THE d BAND AND THE MOVABLE LINE BETWEEN HOPPING AND HYBRIDISATION

1. The model and the question

Take a model tungsten line, assumed to be a body-centred cubic crystal with one atom per primitive cell. Its cube edge a = 0.32 nm is assumed, and the cell volume is Ω = a³/2. Each atom carries five d levels at Ed = 8 eV (assumed). Between the atoms the potential is constant and sets the zero of energy, so a plane wave q has energy ε = ħ²q²/2m. Spin is left out, and plane waves and d levels form an orthonormal basis. All results below belong to this model, not to tungsten.

A plane wave and the Bloch sum of d orbital m are joined by the matrix element

  h_m(q) = B(q) √(4π) Y_m(q̂),

where Y_m is a real d harmonic whose square integrates to 1 over the unit sphere. In a crystal of N cells a single atom has the matrix element h_m/√N. The golden rule then gives its d level the full width

  Γ(ε) = 2π · Ω/(2π)³ · 4πq² B² / (dε/dq) = Ω B² m q/(πħ²).

PREDICT: the resonance width Γ = Γ(Ed) is given. What does it fix?

It fixes the coupling at one wave number, κ = √(2mEd)/ħ:

  B²(κ) = πħ²Γ/(mκΩ).

Away from κ a shape must be supplied. With E₁ = (ħ²/2m)(2π/a)², the assumed shape is

  B²(ε) = B²(κ) (ε/Ed)² exp[(Ed − ε)/Λ] for ε ≤ 6E₁, and zero above.

The assumed values are Γ = 1 eV and Λ = 15 eV. The cube edge gives E₁ = 14.7 eV, which lies above Ed.

The question concerns the point H, k = (2π/a)(0, 0, 1). There the d levels split into a doublet (x² − y², 3z² − r²) and a triplet (xy, yz, zx). Find the width w = E_t − E_e, where E_t is the lowest triplet energy and E_e the lowest doublet energy.

The plane waves at H are q = (2π/a)(n₁, n₂, n₃) with integers of odd sum. Those that couple have energies E₁ (6 waves), 3E₁ (8 waves) and 5E₁ (24 waves). Cubic symmetry keeps the doublet and the triplet apart, so each needs the sum of h² over a shell for one of its members. With n² = n₁² + n₂² + n₃², the angular factor 4πY² is 15(n₁² − n₂²)²/(4n⁴) for x² − y² and 15n₁²n₂²/n⁴ for xy.

PREDICT: which level misses the first shell?

The triplet does: on a cube axis at least one of n₁ and n₂ is zero. Adding up the shells gives

  doublet: P₁ = 15 B²(E₁), P₃ = 0, P₅ = (156/5) B²(5E₁)
  triplet: Q₁ = 0, Q₃ = (40/3) B²(3E₁), Q₅ = (96/5) B²(5E₁).

2. WRONG ATTEMPT (it contains an error and ends in a wrong width)

Line W1. Plane waves give the d levels an indirect path from atom to atom. Eliminating the waves turns this path into d–d hopping. At H the resulting d energies are

  U_e(E) = Ed + P₁/(E − E₁) + P₅/(E − 5E₁)
  U_t(E) = Ed + Q₃/(E − 3E₁) + Q₅/(E − 5E₁).

Line W2. These energies describe the direct width, a property of the d levels. Hybridisation with the nearest plane waves is a second property, so it is added to the direct width at full strength.

Line W3. The nearest waves are the first shell, which couples to the doublet with strength P₁. Hence

  (E₁ − E)(U_e(E) − E) − P₁ = 0 for the doublet,
  U_t(E) − E = 0 for the triplet.

Line W4. The lowest solutions are E_e = 2.27 eV and E_t = 6.70 eV. The wrong attempt therefore reports w = 4.43 eV.

3. The symptom

The choice of "nearest waves" in W3 was free. Keeping more or fewer waves in view changes the bookkeeping but not the Hamiltonian.

PREDICT: what should happen to w if the same recipe is run with no plane wave kept, or with two shells kept?

It should stay put. The recipe gives instead:

  no shell kept: w = 2.35 eV
  first shell kept: w = 4.43 eV
  first and second shells kept: w = 3.50 eV.

One Hamiltonian has been given three widths. A result that moves with the bookkeeping cannot be an eigenvalue difference of that Hamiltonian.

4. The faulty line

The fault is in W2. It treats the split between direct width and hybridisation as unique, as though each part could be found separately and the two then added. In fact U_e came from a split in which every wave had been eliminated, while the coupling P₁ came from a split in which the first shell was still present.

PREDICT: divide the doublet equation in W3 by E₁ − E. How often does P₁ appear?

Twice:

  E − Ed = 2P₁/(E − E₁) + P₅/(E − 5E₁).

One copy sits inside U_e and the other was added as hybridisation. The first shell has been counted double.

5. The mended derivation

Step 1: from the pole sum to the bordered determinant.

Let c_q be the amplitudes of the plane waves q = k + G, where G runs over the reciprocal lattice, and let b_m be those of the d levels. The Schrödinger equation reads

  (ε_q − E) c_q + Σ_m h_m(q) b_m = 0
  Σ_q h_m(q) c_q + (Ed − E) b_m = 0.

PREDICT: solve the second line for b_m and insert it in the first. What sign does the new term carry?

For E ≠ Ed the second line gives b_m = Σ_q h_m(q) c_q/(E − Ed), and so

  (ε_q − E) c_q + Σ_q′ [Σ_m h_m(q) h_m(q′)/(E − Ed)] c_q′ = 0.

The bracket is a separable pole sum with a plus sign. Read backwards, the step replaces that pole sum by five extra rows and columns. The bordered determinant equals (Ed − E)⁵ times the plane-wave determinant, so for E ≠ Ed the two vanish together.

Step 2: fold some of the waves.

Choose a dividing energy ε_c above the energies E of interest. Waves with ε < ε_c stay explicit; those with ε > ε_c are eliminated. The first line gives c_q = Σ_m h_m(q) b_m/(E − ε_q) for each eliminated wave. The d block becomes

  D_mm′(k, E; ε_c) = Ed δ_mm′ + Σ_high h_m(q) h_m′(q)/(E − ε_q).

The explicit waves keep their couplings h_m(q). Each wave now appears once: as a row of the matrix if it is low, or as a term in D if it is high.

PREDICT: what happens when ε_c is raised past one wave?

Its term leaves D and its row enters the matrix. Eliminating that row would restore the same term, so the eigenvalue condition is unchanged. Both the direct part D and the set of hybridising waves depend on ε_c. Their combined result does not.

Step 3: read the folded part as hopping.

D is periodic in k, because a shift of k by a reciprocal lattice vector relabels the terms of the sum. It is bounded, because the coupling stops at 6E₁ and E < ε_c keeps each denominator away from zero. It therefore has a Fourier series over the lattice vectors R, convergent in the mean-square sense over the Brillouin zone:

  D_mm′(k) = Σ_R e^(ik·R) t_mm′(R).

The integral for a Fourier coefficient runs over one zone. The sum over G extends it to all q:

  t_mm′(R) = Ed δ_mm′ δ_R0 + Ω/(2π)³ ∫_high d³q e^(−iq·R) h_m(q) h_m′(q)/(E − ε_q).

Take the orbital axis along R ≠ 0. The angular integral gives spherical Bessel functions j_l, and the definition of Γ(ε) absorbs the remaining factors:

  t_s(R) = (1/2π) ∫ dε Γ(ε) A_s(qR)/(E − ε), from ε_c to 6E₁,

where s names the bond and

  A_σ = j₀ − (10/7) j₂ + (18/7) j₄
  A_π = j₀ − (5/7) j₂ − (12/7) j₄
  A_δ = j₀ + (10/7) j₂ + (3/7) j₄.

Hopping and hybridisation thus follow from the same data: Ed, Γ and the chosen shape of the coupling. The lower limit ε_c shows that a hopping integral also needs a stated split.

Step 4: solve at H.

If the first shell is explicit, the doublet's d energy must contain the higher shells alone:

  D_e(E) = Ed + P₅/(E − 5E₁)
  (E₁ − E)(D_e(E) − E) − P₁ = 0.

PREDICT: divide by E₁ − E again. How often does P₁ appear now?

Once:

  E − Ed = P₁/(E − E₁) + P₅/(E − 5E₁).

For the triplet, E − Ed = Q₃/(E − 3E₁) + Q₅/(E − 5E₁). In both equations the left side minus the right side rises steadily from −∞ to +∞ as E climbs to the first pole, so there is one root below that pole. The roots are

  E_e = 4.35 eV, E_t = 6.70 eV, w = 2.35 eV.

Step 5: move the line on purpose.

Let Δ = D_t − D_e at E = Ed be the "direct width" at H, and let t_σ be the σ hopping between nearest neighbours, R = √3a/2, also at E = Ed. Four splits give:

  ε_c = (4/5)E₁, no wave explicit at H:
    Δ = 4.06 eV, t_σ = −0.388 eV, final w = 2.35 eV
  ε_c = 2E₁, first shell explicit:
    Δ = −0.823 eV, t_σ = 0.0993 eV, final w = 2.35 eV
  ε_c = 4E₁, two shells explicit:
    Δ = 0.199 eV, t_σ = 0.0189 eV, final w = 2.35 eV
  ε_c = 6E₁, all coupled waves explicit:
    Δ = 0, t_σ = 0, final w = 2.35 eV.

The direct width even changes sign between the first two splits, while w stays fixed. A statement such as "the direct width is so many electronvolts" has a meaning once ε_c and E are named.

This also explains the first entry in the symptom list. With no shell kept, the faulty recipe had nothing to add twice, and so it returned the right width.

6. The size of the error, and the narrow-resonance limit

With the first shell kept, the slip turns 2.35 eV into 4.43 eV. The error is 2.08 eV, or 88.7 percent of the correct width. It comes from the doublet alone, since the first shell does not touch the triplet.

PREDICT: would a narrow resonance make the slip harmless?

Write either level equation as E = Ed + S(E), where S is proportional to Γ. Expanding about Ed gives

  E − Ed = S(Ed) + S(Ed) S′(Ed) + terms of order Γ³.

The narrow-resonance limit keeps the first term. Its width is

  w₀ = P₁/(E₁ − Ed) + P₅/(5E₁ − Ed) − Q₃/(3E₁ − Ed) − Q₅/(5E₁ − Ed).

The test of narrowness is that ν = |S′(Ed)| be small compared with 1. For the doublet,

  ν = P₁/(E₁ − Ed)² + P₅/(5E₁ − Ed)² = 0.738.

This exceeds one half, so the assumed resonance is broad in the sense that matters here. The limit predicts w₀ = 4.06 eV, which is 1.73 times the correct w. If Γ is divided by 100 with all else held fixed, the same ratio becomes 1.010. The narrow-resonance formula recovers as Γ shrinks.

The slip behaves differently. It adds a second P₁/(E₁ − Ed) to a width that is itself of first order in Γ. As Γ → 0 the ratio of wrong to correct width therefore tends to

  1 + P₁/[(E₁ − Ed) w₀] = 2.20.

Γ cancels from this expression. At the full assumed Γ the ratio is 1.89. Narrowing the resonance cures the error of evaluating S at Ed, but it leaves the double count at a finite fraction of the width.

Γ is varied in the plot, with a = 0.32 nm, Ed = 8 eV and Λ = 15 eV held fixed; the curves give the double-counted width (first shell kept) and the narrow-resonance width w₀, each divided by the correct w. As Γ shrinks, the curve for w₀ falls to 1, while the double-counted one rises towards 2.20.

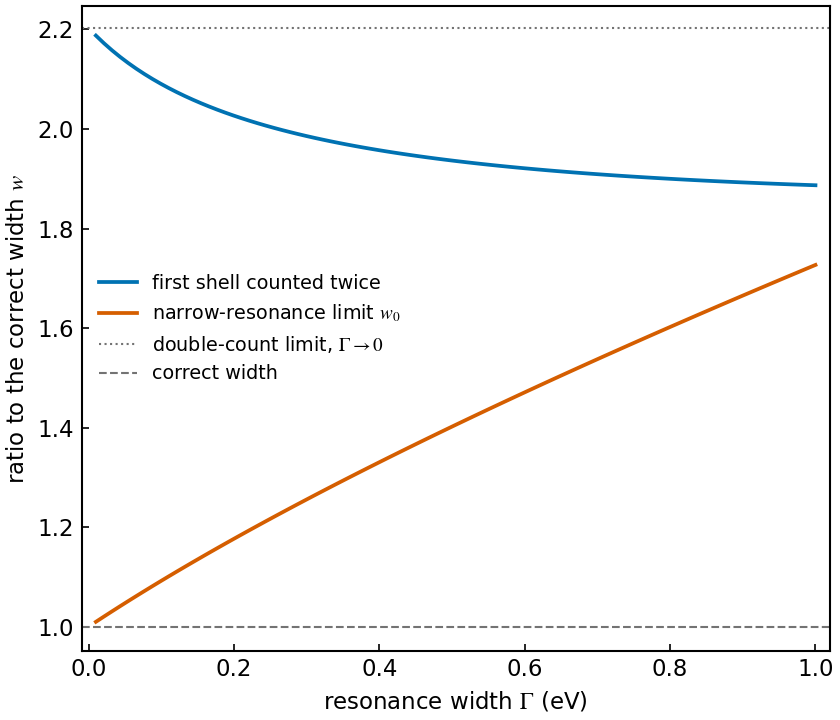

PREDICT: you are handed a set of d–d hopping integrals and asked to add hybridisation with the first shell. What must you ask first?

Ask which plane waves were folded into those integrals. If the first shell was among them, remove its contribution P₁/(E − E₁) from the doublet energy before adding its rows to the matrix.